# How do I get the Kerr matrix of a transmon–cavity circuit from its linear response?

A transmon bridges a coaxial storage cavity and a stripline readout resonator. With the junction replaced by a linear inductor, I can calculate either the admittance across the junction or the fraction of each mode's inductive energy stored in it. How do these linear quantities fix the anharmonicities and cross-Kerr shifts of the quantum circuit? Why should the two routes agree, and when do the energy fractions add up to one?

---

## Answer

The nonlinearity depends on one coordinate, the junction phase. We therefore need the zero-point amplitude that each normal mode contributes to that phase. The admittance and the energy fraction are two ways of measuring this amplitude.

### 1. Premises and conventions

1. The circuit consists of one Josephson junction and a lossless network of capacitors and linear inductors, with finitely many nodes. There is no bias current or external flux.
2. The junction energy is $-E_J\cos\varphi$, with $\varphi=2e\Phi_J/\hbar$ and $\Phi_J$ the flux across the junction. Its capacitance is counted as part of the network.
3. The phase stays close to the minimum $\varphi=0$. It is treated as a coordinate on the real line, without tunnelling to other minima, and the cosine is cut off after $\varphi^4$.
4. The quartic term is treated in first-order non-degenerate perturbation theory. For the states considered, its off-diagonal matrix elements are taken to be small compared with the corresponding energy gaps.

Harmonic signals vary as $e^{i\omega t}$, so a capacitor has admittance $i\omega C$. The Kerr coefficients are energies, counted positive when they lower a level.

Collect the node fluxes, the time integrals of the node voltages relative to ground, in a vector $\Phi$. Then $\Phi_J=b^T\Phi$, where $b$ has entries $+1$ and $-1$ at the junction terminals (a grounded terminal has no entry) and zeros elsewhere. With the capacitance matrix $C$ and the inverse-inductance matrix $K_0$ of the network, the Lagrangian is

$$\mathcal L=\tfrac12\dot\Phi^TC\dot\Phi-\tfrac12\Phi^TK_0\Phi+E_J\cos\varphi .$$

Expand the cosine and drop the constant. The quadratic term $E_J\varphi^2/2$ equals $\Phi_J^2/2L_J$, the energy of an inductor $L_J=\hbar^2/(4e^2E_J)$. Absorbing it into the linear circuit gives

$$\mathcal L=\tfrac12\dot\Phi^TC\dot\Phi-\tfrac12\Phi^TK\Phi-V,\qquad K=K_0+\frac{bb^T}{L_J},\qquad V=-\frac{E_J}{24}\varphi^4 .$$

We take $C$ and $K$ to be positive definite and the linear mode frequencies to be distinct.

### 2. Quantising the normal modes

Both matrices are real, symmetric and positive definite, so the problem $Ku_m=\omega_m^2Cu_m$ has a complete set of real solutions with

$$u_m^TCu_n=\delta_{mn},\qquad u_m^TKu_n=\omega_m^2\delta_{mn}.$$

Substituting $\Phi=\sum_mu_mx_m$ turns the quadratic Lagrangian into $\tfrac12\sum_m(\dot x_m^2-\omega_m^2x_m^2)$. This step makes no weak-coupling or rotating-wave approximation: the linear couplings are contained in $u_m$ and $\omega_m$.

Each $x_m$ is an oscillator of unit mass. Since $V$ contains no velocities, it leaves the canonical momenta unchanged, and quantisation gives

$$x_m=\sqrt{\frac{\hbar}{2\omega_m}}\,X_m,\qquad X_m=a_m+a_m^\dagger,\qquad [a_m,a_n^\dagger]=\delta_{mn}.$$

A mode with $b^Tu_m=0$ does not enter $V$ and remains harmonic, so we set it aside. For the others, choose the sign of $u_m$ so that $b^Tu_m>0$, and define a mode capacitance and a mode impedance:

$$c_m=\frac1{(b^Tu_m)^2},\qquad Z_m=\frac1{\omega_mc_m}.$$

The junction flux becomes $\Phi_J=\sum_mx_m/\sqrt{c_m}=\sum_m\sqrt{\hbar Z_m/2}\;X_m$. Multiplying by $2e/\hbar$,

$$\varphi=\sum_m\varphi_mX_m,\qquad \boxed{\varphi_m^2=\frac{2e^2Z_m}{\hbar}}\tag{1}$$

Here $\varphi_m^2$ is the contribution of mode $m$ to the phase variance in the ground state of the linear circuit.

### 3. The impedance route

Drive the linear circuit with a current $Ie^{i\omega t}$ across the junction terminals. Kirchhoff's current law reads $(K-\omega^2C)\Phi=bI$. Expanding in modes and multiplying by $u_m^T$ gives $(\omega_m^2-\omega^2)x_m=(b^Tu_m)I$. The voltage across the junction is $i\omega\,b^T\Phi$, so the impedance is

$$Z(\omega)=\sum_m\frac{i\omega}{c_m(\omega_m^2-\omega^2)}.\tag{2}$$

This is Foster's form, a series chain of parallel $LC$ resonators. The admittance $Y=1/Z$ is that of the whole linear circuit, **including $L_J$ and the junction capacitance**.

The poles of $Z$ at positive frequency are the $\omega_m$, so the mode frequencies are the zeros of $Y$. Near one of them, $\omega_m^2-\omega^2\simeq-2\omega_m(\omega-\omega_m)$ and the singular term of (2) dominates:

$$Y(\omega)=2ic_m(\omega-\omega_m)+O\big((\omega-\omega_m)^2\big).$$

Thus $\operatorname{Im}Y'(\omega_m)=2c_m$, where the prime means $d/d\omega$, and

$$\boxed{Z_m=\frac{2}{\omega_m\operatorname{Im}Y'(\omega_m)}}\tag{3}$$

### 4. The participation route

Excite mode $m$ alone in the linear circuit. The junction stores the inductive energy $(b^Tu_m)^2x_m^2/2L_J$, out of a total inductive energy $\omega_m^2x_m^2/2$. Their ratio is the participation

$$p_m=\frac{(b^Tu_m)^2}{L_J\omega_m^2}=\frac{Z_m}{\omega_mL_J}.\tag{4}$$

Insert $Z_m=p_m\omega_mL_J$ into (1) and use the definition of $L_J$:

$$\boxed{\varphi_m^2=\frac{p_m\hbar\omega_m}{2E_J}}\tag{5}$$

The routes agree because both determine the same number, $(b^Tu_m)^2$.

To sum the participations, note that the normalisation of the modes implies $K^{-1}=\sum_mu_mu_m^T/\omega_m^2$. Equation (4) then gives

$$\sum_mp_m=\frac{b^TK^{-1}b}{L_J}.$$

Now suppose that **no path of linear inductors joins the two junction terminals**, as in a transmon. At least one terminal then has no such path to ground. Let $w$ be a vector that is constant on that terminal and on all nodes joined to it by linear inductors, and zero elsewhere. Scale it so that $b^Tw=1$.

This flux pattern puts no flux across any linear inductor, so $K_0w=0$ and $Kw=b/L_J$. It follows that $K^{-1}b=L_Jw$, and

$$\boxed{\sum_mp_m=1}\tag{6}$$

If an inductor $L_{\rm sh}$ is added directly across the junction, the same vector satisfies $Kw=b\,(1/L_J+1/L_{\rm sh})$. The sum is then $L_{\rm sh}/(L_{\rm sh}+L_J)$, which is less than one. Equations (1) to (5) do not depend on the sum rule.

### 5. The Kerr matrix

The first-order shift of a number state $|N_1,N_2,\dots\rangle$ is the expectation value of $V$. An odd power of $X_m$ changes the parity of $N_m$ and has no diagonal element. In the expansion of $\varphi^4$, this leaves the terms $X_m^4$ and the terms $X_m^2X_n^2$, the latter with multiplicity $4!/(2!\,2!)=6$:

$$\langle V\rangle=-\frac{E_J}{24}\Big[\sum_m\varphi_m^4\langle X_m^4\rangle+6\sum_{m<n}\varphi_m^2\varphi_n^2\langle X_m^2\rangle\langle X_n^2\rangle\Big].$$

For one mode, $X^2=a^2+a^{\dagger2}+2a^\dagger a+1$, so $\langle X^2\rangle=2N+1$. The fourth moment is the squared norm of $X^2|N\rangle$:

$$\langle X^4\rangle=N(N-1)+(N+1)(N+2)+(2N+1)^2=6N(N-1)+12N+3 .$$

Insert these moments, expand $(2N_m+1)(2N_n+1)$ and add the harmonic energies. Measured from the ground state, the levels are

$$E=\sum_m(\hbar\omega_m-\delta_m)N_m-\sum_m\frac{\alpha_m}{2}N_m(N_m-1)-\sum_{m<n}\chi_{mn}N_mN_n ,$$

with

$$\boxed{\alpha_m=\tfrac12E_J\varphi_m^4,\qquad \chi_{mn}=E_J\varphi_m^2\varphi_n^2=2\sqrt{\alpha_m\alpha_n}}\tag{7}$$

and $\delta_m=\alpha_m+\tfrac12\sum_{n\ne m}\chi_{mn}$.

The anharmonicity $\alpha_m$ is the amount by which the $1\to2$ transition energy of mode $m$ lies below its $0\to1$ transition energy. The cross-Kerr coefficient $\chi_{mn}$ is the drop in the transition energy of mode $m$ per quantum in mode $n$. The shift $\delta_m$ is present even when the other modes are empty.

Define the diagonal elements as $\chi_{mm}=2\alpha_m$. By (1) and (5), the whole Kerr matrix is

$$\chi_{mn}=\frac{e^2Z_mZ_n}{L_J}=\frac{\hbar^2\omega_m\omega_n\,p_mp_n}{4E_J}.\tag{8}$$

It is the outer product of a vector with itself, so for one junction and at this order it has rank one. For an isolated transmon of capacitance $C_J$, there is one mode with $Z_m^2=L_J/C_J$, and (8) gives $\alpha=e^2/2C_J$, the charging energy.

Stopping at first order puts a condition on the detunings. Let $q$ be the transmon-like mode and $m$ another mode. The term $-\tfrac16E_J\varphi_q^3\varphi_mX_q^3X_m$ of $V$ connects $|1_q,1_m\rangle$ to $|2_q,0_m\rangle$. Since $\langle2|X^3|1\rangle=6\sqrt2$, its matrix element is $-\sqrt2E_J\varphi_q^3\varphi_m$, whose square is $4\alpha_q\chi_{qm}$. It therefore contributes a second-order shift of magnitude $\eta_m\chi_{qm}$, where

$$\eta_m=\frac{4\alpha_q}{\hbar|\omega_m-\omega_q|}.$$

In using (7) for $\chi_{qm}$, we require $\eta_m\ll1$.

### 6. Numerical illustration

Model the transmon as $L_J$ and $C_J$ in parallel to ground. Represent the coaxial cavity mode ($A$) and the stripline mode ($B$) each by a grounded parallel resonator $L_k,C_k$, joined to the transmon node by a capacitor $C_{gk}$. All the following values are assumed, so the results belong to this model.

| Element | Inductance (nH) | Capacitance (fF) | Coupling capacitance (fF) |
|---|---|---|---|
| Transmon | 8 | 170 | |
| Cavity $A$ | 1 | 450 | 10 |
| Stripline $B$ | 0.5 | 550 | 20 |

The Josephson energy is $E_J/h=$ 20.4 GHz. Each resonator is in series with its coupling capacitor, and these branches are in parallel with the transmon:

$$\operatorname{Im}Y=\omega C_J-\frac1{\omega L_J}+\sum_{k=A,B}\omega C_{gk}\,\frac{1-\omega^2L_kC_k}{1-\omega^2L_k(C_k+C_{gk})}.$$

Its three positive zeros are the transmon ($q$), storage ($s$) and readout ($r$) modes. Equations (3), (1) and (4) give:

| Mode | $\omega_m/2\pi$ (GHz) | $\operatorname{Im}Y'$ (pF) | $Z_m$ (Ω) | $\varphi_m^2$ | $p_m$ |
|---|---|---|---|---|---|
| $q$ | 3.976 | 0.401 | 200 | 0.0972 | 0.99847 |
| $s$ | 7.426 | 190 | 0.226 | 1.10 × 10⁻⁴ | 0.00060 |
| $r$ | 9.448 | 76.4 | 0.441 | 2.15 × 10⁻⁴ | 0.00093 |

The participations add to 1.00000, as (6) requires. Solving $Ku_m=\omega_m^2Cu_m$ and taking the inductive energy fractions directly gives the same three values.

Do the participations still add to one when the transmon is tuned through the resonators? The plot shows the three $p_m$ against $L_J$, with all other elements held at their tabulated values; at $L_J=$ 8 nH the lowest, middle and highest modes are $q$, $s$ and $r$. As $L_J$ decreases, the bulk of the participation passes from the lowest mode to the middle one at the avoided crossing with the cavity, and then to the highest at the crossing with the stripline, while the sum stays at one throughout.

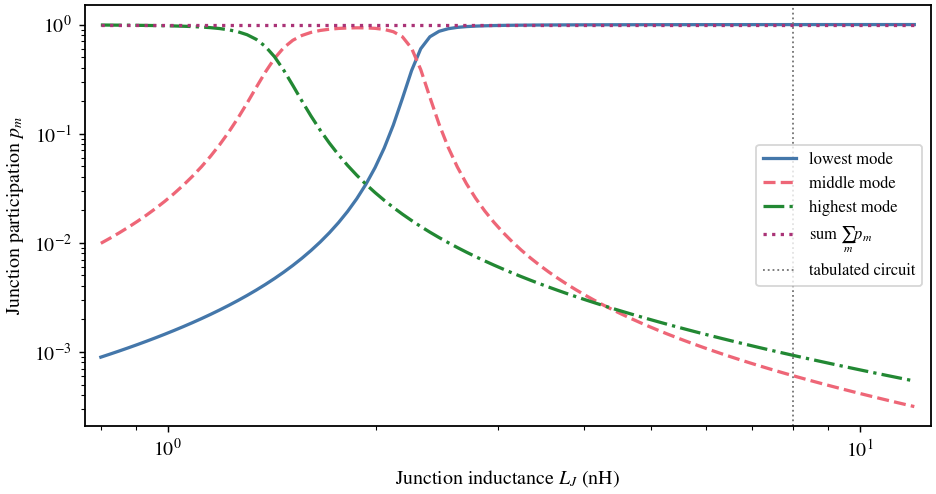

The ground-state phase variance is $\sum_m\varphi_m^2=$ 0.097, and the detuning parameters are $\eta_s=$ 0.11 and $\eta_r=$ 0.071. The first-order coefficients from (7) are:

| Anharmonicity | Value | Cross-Kerr | Value |
|---|---|---|---|
| $\alpha_q/h$ | 96.4 MHz | $\chi_{qs}/h$ | 218 kHz |
| $\alpha_s/h$ | 123 Hz | $\chi_{qr}/h$ | 426 kHz |
| $\alpha_r/h$ | 471 Hz | $\chi_{sr}/h$ | 482 Hz |

With both resonators empty, the transmon's $0\to1$ frequency is $(\hbar\omega_q-\delta_q)/h=$ 3.880 GHz. Each stored photon lowers it by 218 kHz. Because the Kerr matrix has rank one, this shift fixes the storage mode's own anharmonicity: $\alpha_s/h=\chi_{qs}^2/(4h\alpha_q)=$ 123 Hz.